SOLUTION KEY: CHARGE COLLECTED IN A PLANAR CdZnTe DETECTOR

Question
A planar detector has thickness L = 0.5 cm, area A = 1 cm² and constant bias V = 500 V. At t = 0 a pulse creates N₀ = 20000 electron–hole pairs at the cathode, x = 0. Find the current in the external circuit and the charge Q collected.

Model and conventions
The model detector has an assumed electron mobility μ = 1000 cm²/(V s), an assumed trapping lifetime τ = 10⁻⁶ s and an assumed relative permittivity εr = 10. Trapped electrons stay trapped, diffusion and dark current are left out, and the holes enter the cathode at once.

Q₀ = eN₀ is the magnitude of the electron charge. Fields and currents count as positive from anode to cathode inside the detector. The mean field is E = V/L, and ε = εrε₀.

WRONG ATTEMPT (do not copy)
W1. The electrons drift at v = μE and reach the anode at T = L/(μE).
W2. Until they arrive, no current flows in the circuit.
W3. At time T the surviving charge Q₀ exp(−T/τ) enters the anode, so
    Q = Q₀ exp[−L/(μτE)].   ← WRONG
For this detector W3 gives Q/Q₀ = 0.607.

The symptom
Let the whole sheet be trapped at a depth x < L. By W2 and W3 the circuit then receives no charge. Gauss's law contradicts this.

Let F₁ and F₂ be the fields added by the sheet on its cathode side and its anode side. Constant bias and Gauss's law require
    F₁x + F₂(L − x) = 0,
    F₂ − F₁ = Q₀/(εA).
Hence
    F₁ = −Q₀(L − x)/(εAL),   F₂ = Q₀x/(εAL).
The charge on the anode has risen by εAF₂ = Q₀x/L. No electron has reached the anode, so this charge came through the wire. A sheet stopped at mid-plane has already sent Q₀/2 through the circuit.

The faulty line
The fault is W2. It counts the conduction current at the anode surface and omits the displacement current there. W1 stands.

Mended derivation
1. Field. Both added fields are at most Q₀/(εA) = E·Q₀/(CV) in magnitude, where C = εA/L. Here Q₀/(CV) = 3.62 × 10⁻⁶, so the field is taken as uniform and v = μE.

2. Carrier balance. The zeroth moment of the Boltzmann equation, with trapping, is
    ∂n/∂t + ∂(nv)/∂x = −n/τ.
Integrated over the detector before the sheet arrives, it gives dQfree/dt = −Qfree/τ, so
    Qfree(t) = Q₀ exp(−t/τ).

3. Current. The sum of conduction and displacement current is the same at every x:
    I(t) = Ic(x,t) + εA ∂F(x,t)/∂t.
Average this over 0 < x < L. The integral of F over x is the constant V, so the displacement term drops out. The integral of Ic over x is Qfree·v. Therefore
    I(t) = (Q₀μE/L) exp(−t/τ)   for 0 < t < L/(μE),
and I = 0 afterwards, because no mobile electrons remain. The current starts at once, with the value 6.41 × 10⁻⁹ A, and lasts for T = 5.00 × 10⁻⁷ s.

4. Collected charge. Integrating I from 0 to T gives the Hecht relation for generation at one electrode:
    Q = Q₀ (μτE/L) {1 − exp[−L/(μτE)]}.

With a = L/(μτE) = 0.500, the collected fraction is
    Q/Q₀ = (1 − e⁻ᵃ)/a = 0.787,
and Q = 2.52 × 10⁻¹⁵ C.

Check by counting electrons
An electron trapped at time t has travelled vt and contributes the fraction vt/L of its charge. With y = t/τ, the trapped electrons together contribute
    (1/a) ∫₀ᵃ y e⁻ʸ dy = (1 − e⁻ᵃ)/a − e⁻ᵃ.
Adding the survivors' share e⁻ᵃ restores the Hecht relation. The wrong attempt kept the survivors and dropped the trapped electrons' share. Since the integrand is positive, its answer is too low for every a > 0. As a → 0 both formulas tend to Q = Q₀, so the trap-free limit does not reveal the slip.

Size of the error
    Correct fraction:   0.787
    Wrong fraction:     0.607
    Missing fraction:   0.180
In this model detector the wrong answer is 22.9 % below the correct charge.

The plot below shows the correct and the wrong fraction against the bias V, with L = 0.5 cm, μ = 1000 cm²/(V s) and τ = 10⁻⁶ s held fixed. The wrong fraction is too low at every bias shown. Above the bias of the question the gap narrows steadily, so the slip is harder to notice at high bias.

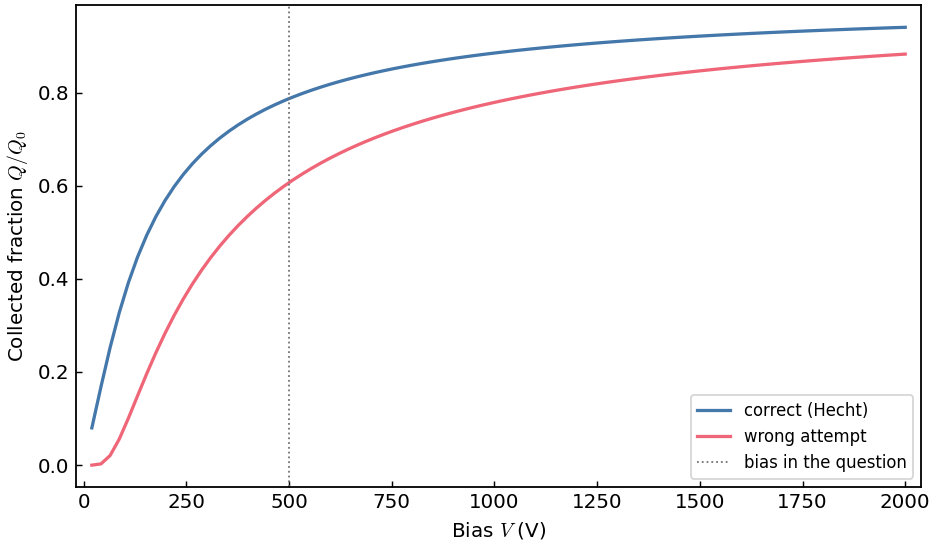

The slip also spoils the reverse calculation. If the correct fraction is inserted into the wrong formula, the inferred product is
    (μτ)wrong = −L/[E ln(Q/Q₀)],
which is 2.09 times the μτ assumed for the model.